\section*{Long-range Wichmann--Kroll potential from the Euler--Heisenberg Lagrangian}

\subsection*{Statement}

Units are $\hbar=c=1$, with Heaviside--Lorentz fields. The electron has mass $m$ and charge $-e$, where $e>0$ and $e^2=4\pi\alpha$. A nucleus of charge $Ze$ gives it the Coulomb energy $-Z\alpha/r$. By Furry's theorem, one closed electron loop adds to this energy terms of odd order in the nuclear charge. The term of order $\alpha(Z\alpha)$ is the Uehling potential $V_{\rm U}$, and the term of order $\alpha(Z\alpha)^3$ is here called the Wichmann--Kroll potential $V_{\rm WK}$. Three results hold under the premises listed below.

\paragraph{Potential.} At distances large compared with the reduced Compton wavelength $1/m$, the Wichmann--Kroll potential is repulsive and falls as the fifth power of the distance:
\begin{equation}
V_{\rm WK}(r)\simeq\frac{2\alpha(Z\alpha)^3}{225\pi\,m^4r^5},\qquad mr\gg1 .
\label{eq:tail}
\end{equation}

\paragraph{Level shift.} Let a bound state have principal quantum number $n$, orbital angular momentum $l\ge2$ and total angular momentum $j=l\pm\frac12$. To leading order in $Z\alpha$ its shift is the expectation value of \eqref{eq:tail}, which is positive and independent of $j$:
\begin{equation}
\Delta_{\rm WK}=\frac{8\alpha(Z\alpha)^8m}{225\pi}\,
\frac{5n^2-3l(l+1)+1}{n^5(l-1)l(l+1)(l+2)(2l-1)(2l+1)(2l+3)} .
\label{eq:shift}
\end{equation}

\paragraph{Comparison with the Uehling shift.} The leading Uehling shift of the same state is
\begin{equation}
\Delta_{\rm U}=-\frac{2\alpha}{3\pi}\,\frac{(Z\alpha)^{2l+4}m}{n^{2l+4}}\binom{n+l}{2l+1}J_{lj},
\label{eq:ushift}
\end{equation}
where, with $B$ the Euler beta function,
\begin{equation}
J_{l,l+1/2}=I_l,\qquad
J_{l,l-1/2}=I_l+\frac{2l+1}{2l}\,I_{l-1},\qquad
I_k=\frac{3(k+2)}{2(2k+5)}\,B\!\left(k+1,\tfrac32\right).
\label{eq:J}
\end{equation}
For $l=2$ both shifts are of order $\alpha(Z\alpha)^8m$, and the Uehling shift is the larger in magnitude. For $l\ge3$ the Wichmann--Kroll shift is the larger at sufficiently small $Z\alpha$.

\subsection*{Premises}

\begin{enumerate}
\item The nucleus is a point charge fixed at the origin, and $Ze$ is the charge measured at infinite distance. The bound electron is a test charge. Its own field does not enter the vacuum polarisation, and its potential energy in the electrostatic potential $\phi$ is $V=-e\phi$, with $\phi(\infty)=0$.

\item Vacuum polarisation is kept to one loop. Where the electric field $E$ is weak, $eE\ll m^2$, and changes little over a length $1/m$, the nonlinear part of the loop is represented by the Euler--Heisenberg Lagrangian of a constant field, taken at the local field strength. Terms with field derivatives are dropped. For a purely electric field this Lagrangian is
\begin{equation}
\mathcal L_1=-\frac1{8\pi^2}\int_0^\infty\frac{ds}{s^3}\,e^{-m^2s}
\left[eEs\cot(eEs)-1+\frac{(eEs)^2}{3}\right],
\label{eq:EH}
\end{equation}
understood as its asymptotic series in $E$, integrated term by term.

\item The linear part of the loop is the Uehling potential,
\begin{equation}
V_{\rm U}(r)=-\frac{2\alpha}{3\pi}\,\frac{Z\alpha}{r}\int_1^\infty dt
\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}\,e^{-2mrt}.
\label{eq:U}
\end{equation}

\item At short distance $V_{\rm WK}$ is taken to be no more singular than the Coulomb potential: $rV_{\rm WK}(r)$ is bounded on every finite interval $0<r\le r_0$.

\item The limit $Z\alpha\to0$ is taken at fixed $n$ and $l$. The large and small radial components of the Dirac state have their leading forms
\begin{equation}
g=R_{nl},\qquad f=\frac1{2m}\left(\frac{dR_{nl}}{dr}+\frac{1+\kappa}{r}R_{nl}\right).
\label{eq:gf}
\end{equation}
Here $R_{nl}$ is the normalised Schr\"odinger--Coulomb radial function with Bohr radius $a=1/(Z\alpha m)$, and $\kappa=-(l+1)$ for $j=l+\frac12$, while $\kappa=l$ for $j=l-\frac12$. A potential $\delta V$ shifts the level, in first order, by
\begin{equation}
\Delta=\int_0^\infty(g^2+f^2)\,\delta V\,r^2\,dr .
\label{eq:pert}
\end{equation}
\end{enumerate}

The Coulomb field has $eE/m^2=Z\alpha/(mr)^2$ and $|dE/dr|/E=2/r$. For small $Z\alpha$, both conditions of premise 2 therefore hold when $mr\gg1$.

\subsection*{Proof}

\paragraph{1. The quartic Lagrangian.} The expansion $x\cot x=1-x^2/3-x^4/45+O(x^6)$ shows that the bracket in \eqref{eq:EH} begins with $-(eEs)^4/45$. Since $\int_0^\infty s\,e^{-m^2s}ds=1/m^4$, the first term of the series is
\begin{equation}
\mathcal L_1\simeq\frac{e^4E^4}{360\pi^2m^4}=\frac{2\alpha^2}{45m^4}E^4 .
\end{equation}
The terms in $E^6$ and higher powers produce potentials of fifth and higher order in $Z$, so they do not contribute to $V_{\rm WK}$. With the Maxwell term and the coupling to an external charge density $\rho$, the static Lagrangian density is
\begin{equation}
\mathcal L=\frac12E^2+\frac{\xi}{4}E^4-\rho\phi,\qquad
\xi=\frac{8\alpha^2}{45m^4},\qquad \mathbf E=-\nabla\phi .
\end{equation}

\paragraph{2. The field equation.} A variation $\delta\phi$ that vanishes at the boundary changes $\int\mathcal L\,d^3r$ by $\int(-\mathbf D\cdot\nabla\delta\phi-\rho\,\delta\phi)\,d^3r$, where $\mathbf D=\partial\mathcal L/\partial\mathbf E$. Integration by parts and the condition of stationarity give
\begin{equation}
\nabla\cdot\mathbf D=\rho,\qquad \mathbf D=\mathbf E+\xi E^2\,\mathbf E .
\label{eq:gauss}
\end{equation}
In the region $mr\gg1$ there is no external charge and the fields are radial, so the flux $4\pi r^2D$ does not depend on $r$. As $r\to\infty$ the ratio $D/E$ tends to one, and premise 1 fixes the flux as $Ze$. The constant is thus determined without any use of \eqref{eq:gauss} at short distance:
\begin{equation}
E+\xi E^3=D=\frac{Ze}{4\pi r^2}.
\label{eq:cubic}
\end{equation}

\paragraph{3. Inversion of the cubic.} The left side of \eqref{eq:cubic} increases monotonically with $E$, so there is a single real root, and it satisfies $0<E<D$. Write this root as
\begin{equation}
E=D-\xi D^3+\eta,\qquad \eta=\xi(D^3-E^3).
\label{eq:E}
\end{equation}
The factorisation $D^3-E^3=(D-E)(D^2+DE+E^2)$, together with $D-E=\xi E^3<\xi D^3$, bounds the remainder:
\begin{equation}
0<\eta<3\xi^2D^5 .
\label{eq:eta}
\end{equation}
The expansion parameter is therefore
\begin{equation}
\epsilon(r)=\xi D^2=\frac{2\alpha}{45\pi}\,\frac{(Z\alpha)^2}{(mr)^4}.
\label{eq:eps}
\end{equation}
To first order in $\epsilon$, the total charge inside the radius $r$ is $4\pi r^2E=Ze\,(1-\epsilon)$. The nonlinear polarisation thus weakens the field at large distance.

\paragraph{4. The potential energy.} The potential is $\phi(r)=\int_r^\infty E\,dr'$, and the whole path of integration lies in the region where \eqref{eq:cubic} holds. The first term of \eqref{eq:E} gives $V=-Z\alpha/r$. The second gives
\begin{equation}
V_{\rm WK}(r)\simeq e\,\xi\left(\frac{Ze}{4\pi}\right)^3\int_r^\infty\frac{dr'}{r'^6}
=\frac{8\alpha^2}{45m^4}\,\frac{Z^3e^4}{(4\pi)^3}\,\frac1{5r^5}.
\end{equation}
Substitution of $e^4/(4\pi)^3=\alpha^2/(4\pi)$ yields \eqref{eq:tail}. By \eqref{eq:eta}, the contribution of $\eta$ is smaller in magnitude than $\frac53\epsilon(r)$ times this term. It begins at second order in $\xi$ and so lies beyond one loop.

\paragraph{5. Reduction of the shift to $\langle r^{-5}\rangle$.} The integral \eqref{eq:pert} includes the region $mr\lesssim1$, where \eqref{eq:tail} does not apply. For a point nucleus $1/m$ is the single length in the loop, so on dimensional grounds
\begin{equation}
V_{\rm WK}(r)=\alpha(Z\alpha)^3m\,w(mr),
\end{equation}
with a function $w$ independent of $Z$ and $\alpha$. Equation \eqref{eq:tail} and premise 4 imply, for some constant $C$,
\begin{equation}
\lim_{x\to\infty}x^5w(x)=\frac2{225\pi},\qquad |w(x)|\le\frac{C}{x(1+x)^4}.
\label{eq:w}
\end{equation}
Put $y=r/a$ and $R_{nl}=a^{-3/2}\hat R(y)$, so that $mr=y/(Z\alpha)$ and $\hat R$ does not depend on $Z\alpha$. The large component contributes
\begin{equation}
\Delta_g=\alpha(Z\alpha)^8m\int_0^\infty\Big[x^5w(x)\Big]_{x=y/(Z\alpha)}\,\frac{\hat R^2}{y^3}\,dy .
\end{equation}
The bracket is bounded by $C$ and tends to $2/(225\pi)$ at each $y>0$ as $Z\alpha\to0$. The factor $\hat R^2/y^3$ decays exponentially at infinity and behaves as $y^{2l-3}$ at the origin. It is integrable for $l\ge2$ and is not integrable for $l=0$ or $l=1$. For $l\ge2$ the dominated convergence theorem allows the bracket to be replaced by its limit.

The small component is $f=\frac12Z\alpha\,a^{-3/2}\hat f(y)$, with $\hat f=d\hat R/dy+(1+\kappa)\hat R/y$. By \eqref{eq:w} its contribution obeys
\begin{equation}
|\Delta_f|\le\frac C4\,\alpha(Z\alpha)^{10}m\int_0^\infty\frac{y\,\hat f^2}{(y+Z\alpha)^4}\,dy .
\end{equation}
Because $\hat f=O(y^{l-1})$ at the origin, this integral grows at most as $\ln(1/Z\alpha)$ for $l=2$ and stays bounded for $l\ge3$. Hence $\Delta_f/\Delta_g\to0$, and at leading order
\begin{equation}
\Delta_{\rm WK}=\frac{2\alpha(Z\alpha)^3}{225\pi m^4}\,\langle r^{-5}\rangle
=\frac{2\alpha(Z\alpha)^8m}{225\pi}\,M_5,\qquad M_k=\left\langle(a/r)^k\right\rangle ,
\label{eq:moment}
\end{equation}
where the averages are taken with $R_{nl}$.

\paragraph{6. The radial moment.} The radial Hamiltonian contains $l$ through the term $l(l+1)/(2mr^2)$. Its eigenvalue is $-1/(2ma^2n^2)$, and $\partial n/\partial l=1$ at a fixed number of radial nodes. The Hellmann--Feynman theorem, applied to the parameter $l$, gives
\begin{equation}
M_2=\frac{2}{n^3(2l+1)} .
\end{equation}
The higher moments follow from Kramers' recursion for Coulomb bound states, valid for $0<k<2l+1$:
\begin{equation}
\frac k4\left[(2l+1)^2-k^2\right]M_{k+2}=(2k-1)M_{k+1}-\frac{k-1}{n^2}M_k .
\end{equation}
For $l\ge2$ the values $k=1,2,3$ are allowed. With $\lambda=l(l+1)$ they give
\begin{equation}
\lambda M_3=M_2,\qquad
\frac{4\lambda-3}{2}M_4=3M_3-\frac{M_2}{n^2},\qquad
3(\lambda-2)M_5=5M_4-\frac{2M_3}{n^2}.
\end{equation}
Solving these in turn, one finds
\begin{equation}
M_4=\frac{2(3n^2-\lambda)}{n^2\lambda(4\lambda-3)}\,M_2,\qquad
M_5=\frac{4\,(5n^2-3\lambda+1)}{n^5(2l+1)\,\lambda(\lambda-2)(4\lambda-3)} .
\label{eq:M5}
\end{equation}
Since $\lambda-2=(l-1)(l+2)$ and $4\lambda-3=(2l-1)(2l+3)$, insertion of \eqref{eq:M5} into \eqref{eq:moment} proves \eqref{eq:shift}. The shift is positive because $\lambda<n^2$.

\paragraph{7. The Uehling shift.} The potential \eqref{eq:U} decays exponentially on the scale $1/m=Z\alpha\,a$. Its leading expectation value is therefore set by the behaviour of the state at $r\ll a$. The normalised Coulomb function has there the form
\begin{equation}
R_{nl}=N r^l\,[1+O(r/a)],\qquad
N^2=\left(\frac2{na}\right)^{2l+3}\frac1{2n\,(2l+1)!}\binom{n+l}{2l+1}.
\label{eq:N}
\end{equation}
Equation \eqref{eq:gf} then gives the leading term $f\simeq(l+1+\kappa)Nr^{l-1}/(2m)$. For $j=l+\frac12$ this term vanishes, and $f$ is smaller than $g$ by a factor of order $Z\alpha$. For $j=l-\frac12$ it equals $(2l+1)Nr^{l-1}/(2m)$, which is of the same order as $g$ at $r\sim1/m$ and has to be kept.

The radial integrals for the large component, and for the small component with $j=l-\frac12$, are respectively
\begin{equation}
\int_0^\infty r^{2l+1}e^{-2mrt}dr=\frac{(2l+1)!}{(2mt)^{2l+2}},
\end{equation}
\begin{equation}
\frac{(2l+1)^2}{4m^2}\int_0^\infty r^{2l-1}e^{-2mrt}dr
=\frac{2l+1}{2l}\,\frac{(2l+1)!}{(2m)^{2l+2}\,t^{2l}} .
\end{equation}
The remaining integrals over $t$ are $I_l$ and $I_{l-1}$, where the substitution $v=1/t^2$ gives
\begin{equation}
I_k=\int_1^\infty\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^{2k+4}}\,dt
=\frac12B\!\left(k+1,\tfrac32\right)+\frac14B\!\left(k+2,\tfrac32\right).
\end{equation}
The relation $B(k+2,\frac32)=\frac{2k+2}{2k+5}B(k+1,\frac32)$ reduces this to the form in \eqref{eq:J}. Collecting the factors,
\begin{equation}
\Delta_{\rm U}=-\frac{2\alpha}{3\pi}\,Z\alpha\,N^2\,\frac{(2l+1)!}{(2m)^{2l+2}}\,J_{lj},
\end{equation}
which becomes \eqref{eq:ushift} on inserting \eqref{eq:N} and $a=1/(Z\alpha m)$.

\paragraph{8. The ratio of the shifts.} Equations \eqref{eq:shift} and \eqref{eq:ushift} give $\Delta_{\rm WK}/|\Delta_{\rm U}|\propto(Z\alpha)^{4-2l}$. For $l\ge3$ this ratio grows without bound as $Z\alpha\to0$. For $l=2$ it is independent of $Z\alpha$. With $I_1=\frac6{35}$ and $I_2=\frac{32}{315}$,
\begin{equation}
\frac{\Delta_{\rm WK}}{|\Delta_{\rm U}|}=\frac{n^2(5n^2-17)}{40(n^2-1)(n^2-4)}\,\frac{I_2}{J_{2j}} .
\label{eq:ratio}
\end{equation}
In the first fraction the denominator exceeds the numerator by $n^2(35n^2-183)+160$, which is positive for $n\ge3$. Also $J_{2j}\ge I_2$. The ratio is therefore less than one for every D state, which completes the proof.

\subsection*{Illustration: the 3D state of hydrogen}

Take $Z=1$, $n=3$ and $l=2$, with the nucleus fixed as in premise 1. The radial probability density is $y^2\hat R^2=(2/3)^7y^6e^{-2y/3}/6!$, and direct integration gives
\begin{equation}
M_5=\frac{(2/3)^7}{6!}\int_0^\infty y\,e^{-2y/3}\,dy=\frac{(2/3)^5}{6!}=1.83 \times 10^{-4},
\label{eq:M3d}
\end{equation}
in agreement with \eqref{eq:M5}.

The integrand peaks at $r=\frac32a=79.4$~pm, where $mr=206$. At that radius the field strength is $eE/m^2=1.7 \times 10^{-7}$ and the parameter \eqref{eq:eps} is $\epsilon=3.1 \times 10^{-18}$, so the conditions of premise 2 are met. The share of the integral \eqref{eq:M3d} that comes from $mr<x_0$ is $1-(1+u)e^{-u}$, with $u=\frac23Z\alpha\,x_0$. For $x_0=10$ this share is $0.11$ per cent.

With $\hbar$ and $c$ restored, the energy scale of the shifts is $\alpha^9mc^2/\pi=9.54 \times 10^{-15}$~eV, and \eqref{eq:moment} gives
\begin{equation}
\Delta_{\rm WK}(3{\rm D})=\frac{4}{3^9\,5^3}\,\frac{\alpha^9mc^2}{\pi}
=1.55 \times 10^{-20}\ {\rm eV},\qquad
\frac{\Delta_{\rm WK}}{h}=3.75 \times 10^{-6}\ {\rm Hz},
\end{equation}
for both fine-structure levels. The Uehling shifts from \eqref{eq:ushift} are
\begin{equation}
\frac{\Delta_{\rm U}(3{\rm D}_{5/2})}{h}=-2.38 \times 10^{-5}\ {\rm Hz},\qquad
\frac{\Delta_{\rm U}(3{\rm D}_{3/2})}{h}=-7.41 \times 10^{-5}\ {\rm Hz}.
\end{equation}
The Wichmann--Kroll term thus cancels a fraction $0.1575$ of the Uehling shift of $3{\rm D}_{5/2}$ and a fraction $0.0507$ of that of $3{\rm D}_{3/2}$, in accordance with \eqref{eq:ratio}.

The ratio $\Delta_{\rm WK}/|\Delta_{\rm U}|$ of the leading-order shifts \eqref{eq:shift} and \eqref{eq:ushift} is plotted against $Z$ for the lowest D, F and G states with $j=l+\frac12$. For $3{\rm D}_{5/2}$ it stays at 0.1575, below the line of equal magnitudes. For $4{\rm F}_{7/2}$ and $5{\rm G}_{9/2}$ it falls as $Z^{-2}$ and $Z^{-4}$, respectively, but the Wichmann--Kroll shift remains the larger over the whole range shown.

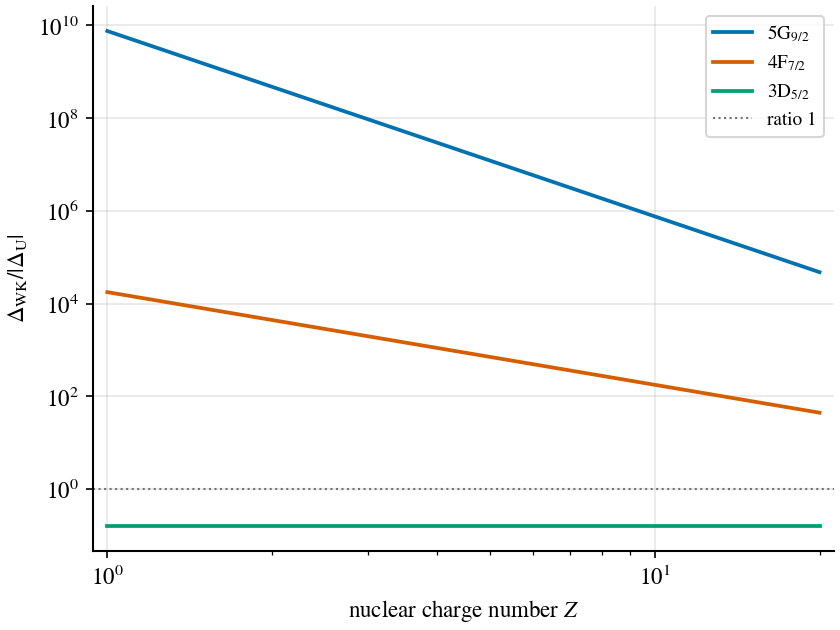

